\section*{Screening at the crossover from oxygen vacancies to titanium interstitials}

Reduced titania holds doubly charged oxygen vacancies, of density $v$, and fourfold charged titanium interstitials, of density $t$. Both are balanced by electrons of density $n$. With $p$ the oxygen pressure divided by the standard pressure of 1 bar, the ideal laws of mass action and neutrality are
\begin{equation}
K_V=v\,n^2p^{1/2},\qquad K_T=t\,n^4p,\qquad n=2v+4t .
\end{equation}
The two densities are equal at
\begin{equation}
p_0=\frac{K_T^6}{6^4K_V^{10}},\qquad v=t=x_0=\frac{K_V^2}{K_T},\qquad n_0=6x_0 .
\end{equation}
The comments below follow one assumption behind this result: that the charged defects and electrons do not interact, so that densities may stand for activities.

\paragraph{At the two constants.} They belong to the reactions
\begin{align}
\mathrm{O_O}&\rightleftharpoons \mathrm{V_O^{2+}}+2e^-+\tfrac12\mathrm{O_2},\\
\mathrm{Ti_{Ti}}+2\,\mathrm{O_O}&\rightleftharpoons \mathrm{Ti_i^{4+}}+4e^-+\mathrm{O_2}.
\end{align}
The second reaction removes a whole formula unit of crystal, sites included, so it leaves no vacancy behind. Twice the first reaction minus the second gives
\begin{equation}
\mathrm{Ti_i^{4+}}\rightleftharpoons \mathrm{Ti_{Ti}}+2\,\mathrm{V_O^{2+}} .
\end{equation}
Here the interstitial becomes the titanium atom of a new formula unit whose two oxygen sites are empty. Electrons and oxygen gas have cancelled, and the ideal law for this exchange is $v^2/t=K_V^2/K_T=x_0$. Setting $v=t$ therefore fixes the common density before neutrality is used. Neutrality then gives $n_0=6x_0$, and the first law gives
\begin{equation}
p_0^{1/2}=\frac{K_V}{x_0n_0^2}=\frac{K_V}{36\,x_0^3}=\frac{K_T^3}{36\,K_V^5},
\end{equation}
whose square is the stated pressure.

\paragraph{At ``crossover''.} Equality at one pressure does not yet say which defect prevails on which side. Let $r=t/v$. The exchange law gives $v=rx_0$ and $t=r^2x_0$, hence $n=2r(1+2r)x_0$. The first law becomes
\begin{equation}
\frac{p}{p_0}=\left[\frac{9}{r^3(1+2r)^2}\right]^2 .
\end{equation}
The right side falls steadily as $r$ grows. There is thus a single crossing, with interstitials in the majority below $p_0$ and vacancies above it. For small $r$ one has $n\propto r$ and $p\propto r^{-6}$, so $n\propto p^{-1/6}$. For large $r$ one has $n\propto r^2$ and $p\propto r^{-10}$, so $n\propto p^{-1/5}$.

\paragraph{Where the assumption enters.} It enters before any of this algebra, in the chemical potentials. For species $i$ with charge $z_iq$, density $c_i$ and reference density $N_i$,
\begin{equation}
\mu_i=\mu_i^\circ+k_BT\ln\frac{c_i}{N_i}+k_BT\ln\gamma_i ,
\end{equation}
where $q$ is the elementary charge and $\gamma_i\to1$ at infinite dilution. The ideal laws set every $\gamma_i=1$. If this is dropped, equilibrium of the two reactions reads
\begin{equation}
K_V=\gamma_V\gamma_e^2\,v\,n^2p^{1/2},\qquad K_T=\gamma_T\gamma_e^4\,t\,n^4p .
\end{equation}
The constants keep their values, because they are defined at infinite dilution. A uniform electric potential $\psi$ adds $z_iq\psi$ to each $\mu_i$. These additions cancel in both reactions, since $2-2=0$ and $4-4=0$. What remains is the potential that each charge induces around itself.

\paragraph{The missing coefficient $\gamma_i$.} Treat all carriers as classical, mobile point charges in an isotropic medium of permittivity $\varepsilon$, with electrostatic energies small against $k_BT$. Around a fixed charge $z_iq$ the density of species $j$ is $c_j\exp(-z_jq\phi/k_BT)$. On linearising, the constant term of the charge density vanishes by neutrality, and Poisson's equation becomes
\begin{equation}
\nabla^2\phi=\kappa^2\phi,\qquad \kappa^2=\frac{q^2}{\varepsilon k_BT}\sum_jz_j^2c_j,\qquad
\phi=\frac{z_iq\,e^{-\kappa d}}{4\pi\varepsilon d},
\end{equation}
with $d$ the distance from the charge. Subtracting the bare Coulomb potential and letting $d\to0$ leaves the potential of the surrounding cloud at the charge, $-z_iq\kappa/(4\pi\varepsilon)$.

The work of building up the charge from zero gives the excess chemical potential. At a fraction $s$ of the full charge, the cloud potential is also a fraction $s$ of its final value. One charge in a large crystal leaves $\kappa$ unchanged, so
\begin{equation}
k_BT\ln\gamma_i=-\frac{z_i^2q^2\kappa}{4\pi\varepsilon}\int_0^1s\,ds
\quad\Longrightarrow\quad
\ln\gamma_i=-z_i^2\Gamma,\qquad \Gamma=\frac{q^2\kappa}{8\pi\varepsilon k_BT}.
\end{equation}
This is the Debye--H\"uckel limiting law. The factor $\tfrac12$ comes from the charging integral.

\paragraph{Counting squares of charges.} The vacancy reaction produces one charge 2 and two charges 1, so its squares sum to $4+2=6$. The interstitial reaction gives $16+4=20$. The ideal laws therefore hold again with
\begin{equation}
K_V\to K_Ve^{6\Gamma},\qquad K_T\to K_Te^{20\Gamma}.
\end{equation}
Insert these in the ideal crossover. The common density $x$ and the pressure $p_*$ at equality satisfy
\begin{equation}
x=x_0e^{(12-20)\Gamma}=x_0e^{-8\Gamma},\qquad
p_*=p_0e^{(120-60)\Gamma}=p_0e^{60\Gamma}.
\end{equation}
The sixth power of $K_T$ contributes $+120\Gamma$ and the tenth power of $K_V$ takes back half of it. Attraction between opposite charges thus moves the crossover to higher oxygen pressure, while the density at which the defects are equal falls.

\paragraph{The first correction in closed form.} At equality $n=6x$, so $\sum_jz_j^2c_j=6x+4x+16x=26x$. To lowest order $x$ may be replaced by $x_0$ inside $\Gamma$:
\begin{equation}
\ln\frac{p_*}{p_0}\simeq60\,\Gamma_0,\qquad
\Gamma_0=\frac{q^2\kappa_0}{8\pi\varepsilon k_BT},\qquad
\kappa_0^2=\frac{26\,q^2x_0}{\varepsilon k_BT}.
\end{equation}
The correction grows as the square root of the defect density.

\paragraph{Does the lower density feed back?} It does, because fewer charges screen less. Since $\Gamma\propto x^{1/2}$, the density equation becomes $\Gamma e^{4\Gamma}=\Gamma_0$. Its solution uses the Lambert function $W$, defined by $We^W=y$ for $W=W(y)$:
\begin{equation}
\Gamma=\tfrac14W(4\Gamma_0),\qquad
\ln\frac{p_*}{p_0}=15\,W(4\Gamma_0)=60\,\Gamma_0(1-4\Gamma_0+\dots).
\end{equation}
The term in $\Gamma_0^2$ measures this feedback within the limiting law. Because $\ln\gamma_i$ was kept to first order in $\kappa$, the derivation does not fix the complete second-order term.

\paragraph{Numbers for an anatase film.} Take the interior of a film at 900 K with an assumed thickness of 1000 nm. The compiled lattice constants are $a=$ 3.7845 \AA\ and $c=$ 9.5143 \AA\ (Horn 1972). The model assumes 4 titanium sites, 8 oxygen sites and 4 interstitial sites in each volume $a^2c$. This gives $N_{\mathrm{Ti}}=4/(a^2c)$, or 2.94 × 10²² cm$^{-3}$, and $N_{\mathrm O}=2N_{\mathrm{Ti}}$. For electrons, $N_{\mathrm{Ti}}$ serves as the reference density by convention. With reaction Gibbs energies $G_V$ and $G_T$ at infinite dilution,
\begin{equation}
K_V=N_{\mathrm O}N_{\mathrm{Ti}}^2e^{-G_V/k_BT},\qquad
K_T=N_{\mathrm{Ti}}^5e^{-G_T/k_BT}.
\end{equation}
In place of calculated defect energies from a particular study, the model uses assumed values $G_V=$ 4.9 eV and $G_T=$ 8.4 eV. They include the counting of electron states and any degeneracy factors. For the relative permittivity it takes the compiled static value parallel to the $c$ axis, 22.7 (Gonzalez et al.), and assumes it for all directions. The lattice constants and this permittivity are room-temperature values, presumed so for the latter, and are assumed unchanged at the film temperature.

The ideal crossover then has $n_0=$ 1.02 × 10¹⁶ cm$^{-3}$ and a Debye length $1/\kappa_0$ of 46.9 nm. The film is more than ten Debye lengths thick, consistent with a neutral interior. The screening parameter is $\Gamma_0=$ 0.00871, and the first correction to $\ln p$ is $60\Gamma_0=$ 0.523.

\begin{center}
\begin{tabular}{lll}
\hline
Treatment & Density at equality (cm$^{-3}$) & Pressure $p$ at equality\\
\hline
No interaction & 1.70 × 10¹⁵ & 1.09 × 10⁻¹⁴\\
First correction in the logarithms & 1.58 × 10¹⁵ & 1.84 × 10⁻¹⁴\\
Limiting law with feedback & 1.59 × 10¹⁵ & 1.81 × 10⁻¹⁴\\
\hline
\end{tabular}
\end{center}

The first correction multiplies the crossover pressure by 1.69; with feedback the factor is 1.66. These are results of the model with its assumed energies.

The ideal density at equality $x_0$ is varied in the figure, which shows the factor $p_*/p_0$ with the temperature held at 900 K and the relative permittivity at 22.7. Both treatments approach the ideal result at low density and rise with $x_0$. Feedback weakens the shift, and the gap between the two curves widens as the density grows.

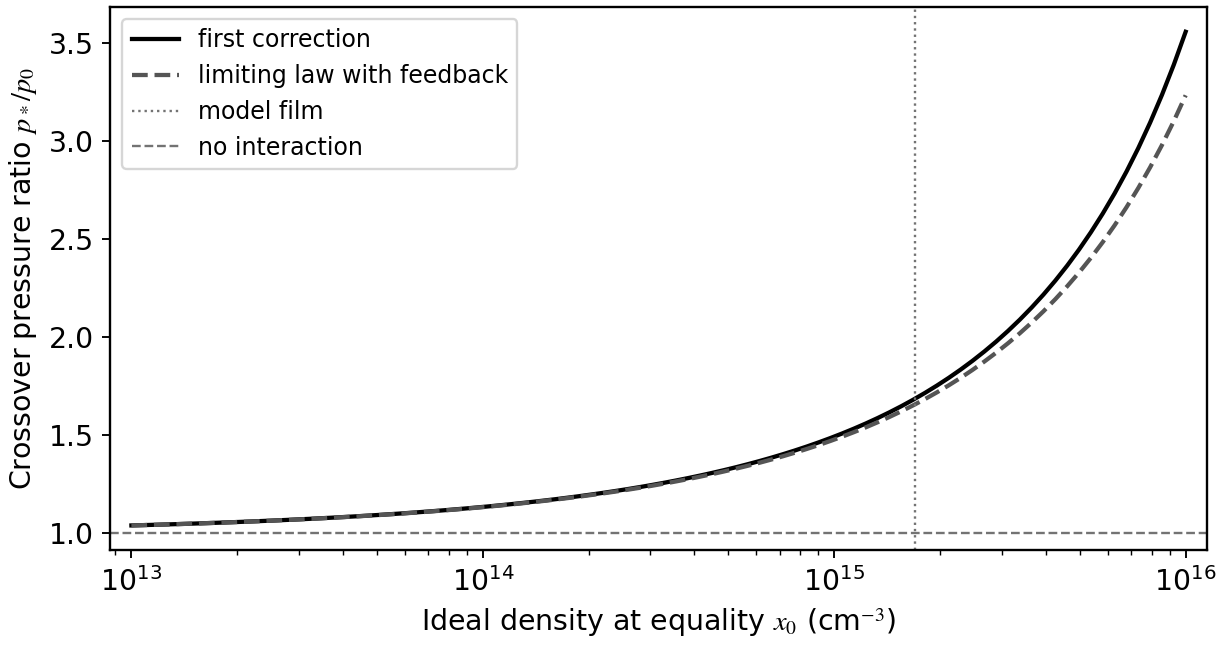

\paragraph{A large shift in pressure, a small one in composition.} Suppose the film is held at the old pressure $p_0$. With screening, the relation between pressure and $r=t/v$ becomes
\begin{equation}
\ln\frac{p}{p_0}=2\ln\frac{9}{r^3(1+2r)^2}+60\,\Gamma .
\end{equation}
At $r=1$ the first term on the right has slope $-2(3+\tfrac43)=-\tfrac{26}{3}$ with respect to $\ln r$. Setting $p=p_0$ gives, to first order,
\begin{equation}
\ln r\simeq\frac{3}{26}\,60\,\Gamma_0=\frac{90}{13}\,\Gamma_0 .
\end{equation}
In the model film this makes $r=$ 1.06, and the limiting law with feedback gives 1.06. The crossover pressure rises by more than half, yet the ratio of the two defects at fixed pressure changes by less than a tenth. The pressure is the sensitive quantity because it varies steeply with $r$.

\paragraph{What this means for a calculated energy.} The ideal formula contains the energies as
\begin{equation}
\ln p_0=\text{const}+\frac{10\,G_V-6\,G_T}{k_BT}.
\end{equation}
Raising $G_V$ alone by $6\Gamma_0k_BT$ shifts $\ln p_0$ by $60\Gamma_0$, the same amount as the first screening correction. In the model film that energy is 4.05 meV. An error of this size in the vacancy energy would displace the crossover pressure as much as the neglected interaction does.